# How much current detours around a blocked bond?

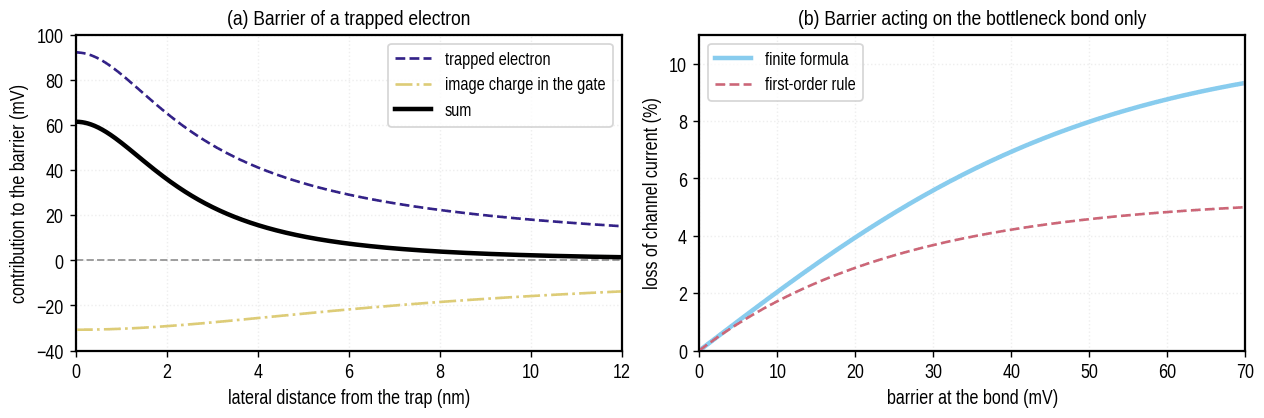

> *A trap sits 2 nm to the side of the bottleneck bond. Can I find out from these plots how much current finds another way round?*

Yes, though you need one number that isn't drawn: before trapping, this bond carries 22% of the channel current. The plots come from a resistor-network model of a small silicon transistor channel at 300 K and low drain voltage.

**1. Get the barrier.** In panel (a), read the black curve at 2 nm. Call your value $U$. The bond's conductance is multiplied by $e^{-U/(26\ \mathrm{mV})}$, which should come out near 0.25.

**2. Get the voltage change.** Find the same $U$ on the horizontal axis of panel (b) and read both curves. I get losses of about 6.4% (solid) and 4.0% (dashed). Both use the same weakened conductance, but the dashed rule keeps the old voltage across the bond, while the solid one uses the new voltage. Their ratio is therefore the factor by which that voltage rises:

$$6.4/4.0 = 1.6$$

**3. Get the bond's new current.** Current is conductance times voltage, so the bond keeps $0.25\times1.6=0.40$ of its old current. Its 22% becomes about 9% of the original channel current, a drop of 13 percentage points.

**4. Compare with the whole channel.** The channel as a whole loses only 6.4%. The other paths must have picked up the difference:

$$13\%-6.4\%\approx 7\%$$

So about half the current lost by the bond takes a detour. The higher voltage between the bond's ends helps to drive it through the neighbouring paths.

This holds for a barrier acting on one bond only. The bonds are 5 nm long, and the black curve is still clearly above zero at 5 nm, so a real trap would weaken the neighbours too. The channel would then lose more than panel (b) shows, and you'd need to solve the whole network again to find the detour.